Saturation of disorder in cyclic etching of germanium: solution key (20 marks)

Question

A germanium surface is etched in cycles. Each cycle has a Cl₂ step, which modifies the surface and adds no disorder, and a step with 30 eV Ne ions, which removes a layer of thickness h and leaves new disorder below it. The depth z is measured from the surface left by the latest ion step. D(z) is the fraction of lattice sites at depth z that are disordered, taken just after an ion step. In undamaged crystal, one ion step produces D(z) = G exp(−z/L), with 0 < G < 1.

The premises are that h, G and L are the same in every cycle, that the crystal is undamaged at the start, that a disordered site stays disordered until it is removed, and that the ion steps act independently of one another.

(a) Find the steady profile if every ion step adds G exp(−z/L) whatever disorder is already present.
(b) State where this additivity enters, and replace it by a rule that counts each site once.
(c) Derive the first correction to the steady profile.
(d) Evaluate the correction for a model germanium surface with the assumed values G = 0.05, L = 1 nm and h = 0.3 nm.

Notation: r = exp(−h/L) and x = G exp(−z/L).

Solution

(a) The additive profile (4 marks)

A site at depth z after ion step n was at depth z + h after step n − 1. Additivity therefore gives

Dₙ(z) = Dₙ₋₁(z + h) + x.

Starting from D₀ = 0, the contribution made k cycles earlier is G exp[−(z + kh)/L] = x rᵏ. The sum over n steps is

Dₙ(z) = x (1 + r + … + rⁿ⁻¹) = x (1 − rⁿ)/(1 − r).

Since 0 < r < 1, rⁿ tends to zero and the profile converges to

S(z) = G exp(−z/L) / [1 − exp(−h/L)].

As h/L tends to zero, (1 − r)/(h/L) tends to 1. The ratio of S(z) to (GL/h) exp(−z/L) then also tends to 1, so the latter is the leading form for h ≪ L.

(b) Where additivity enters (4 marks)

It enters in the term x of the recurrence. The factor G exp(−z/L) was defined on undamaged crystal, where every site is intact. Before step n acts, the intact fraction at the same place is 1 − Dₙ₋₁(z + h). Adding the full x counts some sites a second time.

The consequence shows at the surface: S(0) = G/(1 − r) exceeds 1 as soon as G > 1 − r, although D is a fraction.

Let x instead be the probability that an intact site at depth z is disordered in one ion step. Then

Dₙ(z) = Dₙ₋₁(z + h) + x [1 − Dₙ₋₁(z + h)].

(c) The first correction (7 marks)

Write the rule for the intact fraction:

1 − Dₙ(z) = (1 − x) [1 − Dₙ₋₁(z + h)].

Repeated use, with D₀ = 0, gives a product. In the limit of many cycles

1 − D(z) = (1 − x)(1 − x r)(1 − x r²)(1 − x r³) …

The product converges because the sum of the terms x rᵏ converges. It says that a site is intact if it has survived every ion step so far.

Expand in powers of x. The first-order terms add up to S(z). The second-order terms are the products of two different contributions:

P(z) = x² Σ rʲ⁺ᵏ, summed over 0 ≤ j < k.

Set k = j + m with m ≥ 1. The double sum separates into

(Σ r²ʲ)(Σ rᵐ) = [1/(1 − r²)] [r/(1 − r)].

Hence, to second order in G,

D(z) ≈ S(z) − P(z), with P(z) = G² exp(−2z/L) r / [(1 − r)(1 − r²)].

Dividing by S(z) and using r/(1 − r²) = 1/(1/r − r) gives the relative reduction

P(z)/S(z) = G exp(−z/L) / [2 sinh(h/L)].

Check against the recurrence: in the steady state the x² coefficient c must obey c = c r² − r/(1 − r). This gives c = −r/[(1 − r)(1 − r²)], in agreement with −P(z).

For h ≪ L the relative reduction becomes (GL/2h) exp(−z/L), which is half the additive disorder itself.

Bound on the remainder: the product treats the ion steps as independent events with probabilities x rᵏ, and D is the probability that at least one of them occurs. Bonferroni's inequalities then give

S − P ≤ D ≤ S − P + T,

where T is the sum over triples of different steps. With the three indices written as i, i + a and i + a + b, where a, b ≥ 1, the sum separates as before into

T(z) = x³ r³ / [(1 − r)(1 − r²)(1 − r³)].

(d) Size of the correction (5 marks)

The results below belong to the model with the assumed G, L and h. At the surface:

additive disorder S(0) = 0.193
correction P(0) = 0.0158
corrected disorder S(0) − P(0) = 0.177
relative reduction P(0)/S(0) = 8.21 %
bound on the remainder T(0) = 7.3 × 10⁻⁴

Evaluating the product numerically gives D(0) = 0.178, which lies between the two bounds.

The additive disorder at the surface rises in a straight line with G and passes 1 at G = 0.259, while the product bends over and stays below 1. The corrected value S(0) − P(0) stays close to the product at small G, including the model value, and drops visibly below it as G grows. All three are plotted against G for the steady state, with L = 1 nm and h = 0.3 nm held fixed.

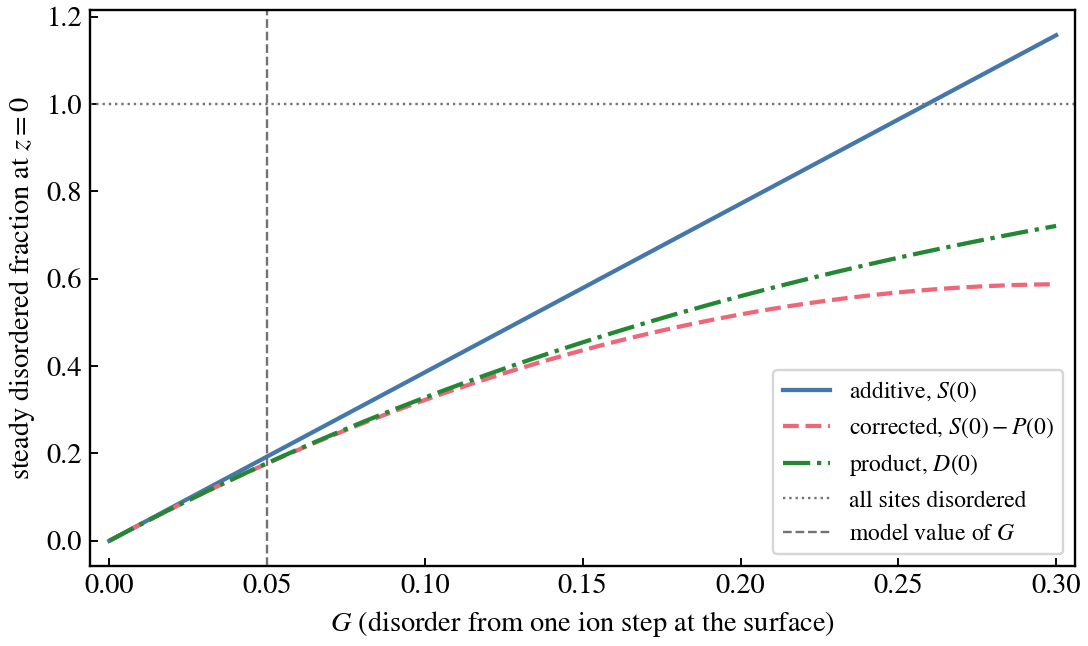

The relative reduction falls with depth as exp(−z/L):

z = 0: additive 0.193, corrected 0.177, product 0.178
z = L: additive 0.0710, corrected 0.0688, product 0.0689
z = 2L: additive 0.0261, corrected 0.0258, product 0.0258

For the disorder summed over depth, integrate S and P from z = 0 to infinity. The factor exp(−z/L) contributes L and the factor exp(−2z/L) contributes L/2. The relative reduction is therefore half its surface value:

G / [4 sinh(h/L)], or 4.10 %.

The additive profile corresponds to a fully disordered layer of thickness GL/(1 − r) = 0.193 nm. The first correction lowers this to 0.185 nm.

The small-step form must be kept apart from this correction. Here h/L = 0.300, and GL/h = 0.167 lies 13.6 % below S(0). That difference is larger than the saturation correction at the surface, so the correction has to be applied to the full sum S(z).

Final answer: counting each site once lowers the steady disorder by the fraction G exp(−z/L)/[2 sinh(h/L)] to first order in G, which is 8.21 % at the surface of the model.